# Thin film on a wafer: dropping $h_f/h_s\to 0$

**Relation examined.** A film (thickness $h_f$) on a free circular plate (thickness $h_s$, radius $R$) carries a misfit strain $\varepsilon(r)$. With $S=\sigma_r+\sigma_\theta$ the film stress sum, $K=\kappa_r+\kappa_\theta$ and $\bar K$ its area average,

$$S_0=\frac{E_s h_s^2}{6h_f(1-\nu_s)}\left[K+\frac{1-\nu_s}{1+\nu_s}\,(K-\bar K)\right].$$

The assumption examined is $h_f/h_s\to0$.

**Premises and signs**

- Linear elasticity, thin-plate kinematics, small slopes, uniform thicknesses, no transverse load, free edge.
- Film and wafer share $E$ and $\nu$ (assumed for the oxide on fused silica), so $E_s=E$, $\nu_s=\nu$.
- $\varepsilon>0$: the film would expand if released. Tension is positive.
- Deflection $w$ is positive towards the film side; $\kappa_r=w''$, $\kappa_\theta=w'/r$.
- $S$ is averaged through the film thickness.

## Plate of finite film thickness

Let $h=h_s+h_f$, with $z$ measured from the mid-plane of the whole stack. The film centre lies at $z=h_s/2$. Strains are $e_r-z\kappa_r$ and $e_\theta-z\kappa_\theta$, with $e_r=u'$, $e_\theta=u/r$. The radial force and moment per length are

$$N_r=\frac{Eh}{1-\nu^2}(e_r+\nu e_\theta)-\frac{Eh_f}{1-\nu}\varepsilon,$$

$$M_r=-\frac{Eh^3}{12(1-\nu^2)}(\kappa_r+\nu\kappa_\theta)-\frac{Eh_fh_s}{2(1-\nu)}\varepsilon .$$

Exchange $r$ and $\theta$ in the elastic terms for $N_\theta$, $M_\theta$.

Equilibrium: $(rN_r)'=N_\theta$, $(rM_r)'=M_\theta$, $N_r(R)=M_r(R)=0$.

Use $re_\theta'=e_r-e_\theta$ and $r\kappa_\theta'=\kappa_r-\kappa_\theta$. With $e=e_r+e_\theta$, the balances become

$$e'=(1+\nu)\frac{h_f}{h}\varepsilon',\qquad K'=-\frac{6(1+\nu)h_fh_s}{h^3}\varepsilon'.$$

Regularity at $r=0$ gives $e_\theta(R)=\bar e/2$ and $\kappa_\theta(R)=\bar K/2$. The edge conditions then fix the integration constants:

$$e-\frac{1-\nu}{2}\bar e=(1+\nu)\frac{h_f}{h}\varepsilon,\qquad K-\frac{1-\nu}{2}\bar K=-\frac{6(1+\nu)h_fh_s}{h^3}\varepsilon .$$

Averaging each equation gives its mean, hence a unique solution. The two right-hand sides are proportional, so

$$e=-\frac{h^2}{6h_s}K,\qquad K=-\frac{6h_fh_s}{h^3}\left[(1+\nu)\varepsilon+(1-\nu)\bar\varepsilon\right].$$

## Where the assumption enters

The film stress sum is

$$S=\frac{E}{1-\nu}\left[e-\frac{h_s}{2}K-2\varepsilon\right].$$

Eliminating $e$ and $\varepsilon$:

$$S=\frac{Eh^3}{3(1-\nu^2)h_fh_s}\left[K-\frac{1-\nu}{2}\bar K\right]-\frac{E}{1-\nu}\left[\frac{h^2}{6h_s}+\frac{h_s}{2}\right]K .$$

The limit $h_f/h_s\to0$ at fixed $K$ acts twice:

1. $h^3\to h_s^3$: the film's contribution to the plate thickness is dropped.
2. The second term is dropped: the film stress no longer responds to the strain of the plate.

What remains is $S_0$.

## First correction

Insert $h^3=h_s^3(1+3h_f/h_s+\dots)$, and $h^2\to h_s^2$ in the second term:

$$\boxed{S_1=\frac{Eh_s}{1-\nu^2}\left[\frac{1-2\nu}{3}K-\frac{1-\nu}{2}\bar K\right]}$$

With the solution for $K$, wherever $\varepsilon\neq0$,

$$\frac{S_1}{S_0}=\frac{h_f}{h_s}\left[(1-2\nu)-2(1-\nu)\frac{\bar\varepsilon}{\varepsilon}\right].$$

- Uniform misfit: $S_1/S_0=-h_f/h_s$.
- Non-uniform misfit: the ratio grows in magnitude without bound as $\varepsilon\to0$ at fixed $\bar\varepsilon\ne0$. A small $h_f/h_s$ alone does not bound the local relative error.

## Size for the partly annealed oxide

Model wafer: $h_s=500$ µm, $h_f=2$ µm. Assumed: $E=70$ GPa, $\nu=0.17$, edge misfit $\varepsilon_e=0.001$, and a fraction $p=0.1$ of it left at the annealed centre, with

$$\varepsilon=\varepsilon_e\left[p+(1-p)\frac{r^2}{R^2}\right],\qquad \bar\varepsilon=\frac{1+p}{2}\varepsilon_e .$$

| | centre | edge |
|---|---|---|
| $K$ (1/m) | −0.0272 | −0.0771 |
| $S_0$ (MPa) | -16.67 | -166.67 |
| $S_1$ (MPa) | 0.56 | 0.17 |
| $S$, finite $h_f$ (MPa) | -16.10 | -166.50 |
| $S_1/S_0$ (%) | -3.39 | -0.10 |

For comparison, $h_f/h_s=0.40$ %. At the centre the relative correction exceeds this ratio in magnitude; at the edge it is below it. In both places $S_0$ overstates the compression. After adding $S_1$, the difference $S-S_0-S_1$ at the centre is 0.73 kPa.

The less misfit is left at the centre, the larger the relative correction becomes there in magnitude, while uniform misfit gives a flat line. The curves show $S_1/S_0$ against $r/R$ for three values of $p$, with $h_f/h_s=0.40$ % and $\nu=0.17$ held fixed. They cross at $r=R/\sqrt2$, where $\varepsilon=\bar\varepsilon$ and the ratio is $-h_f/h_s$ for every $p$.

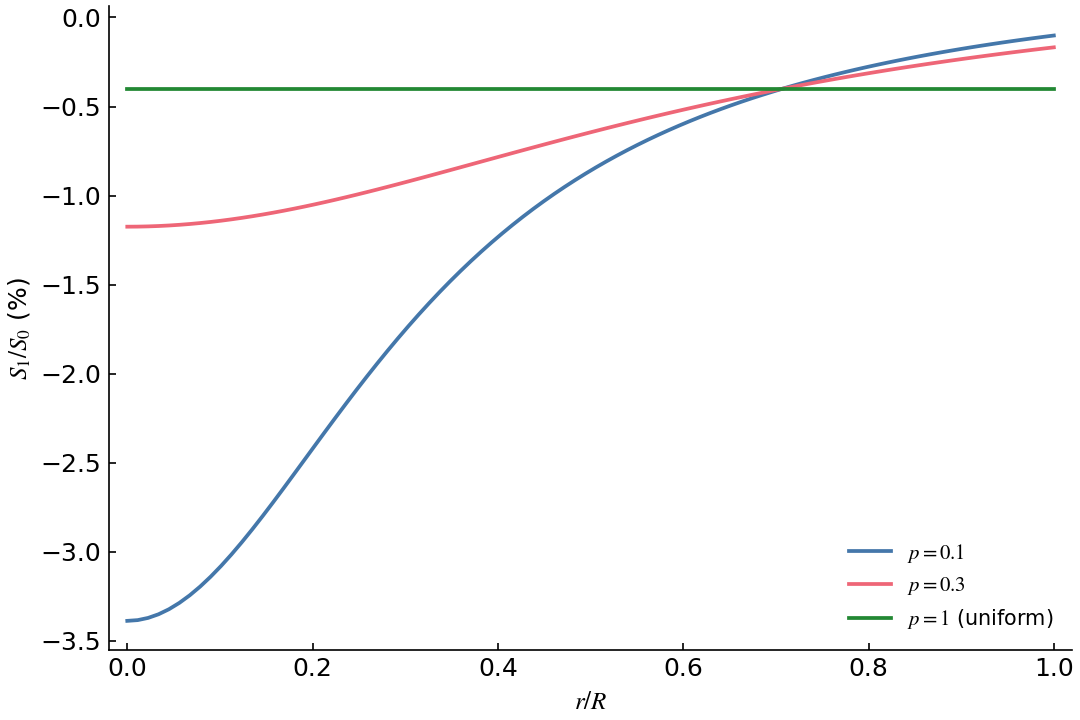

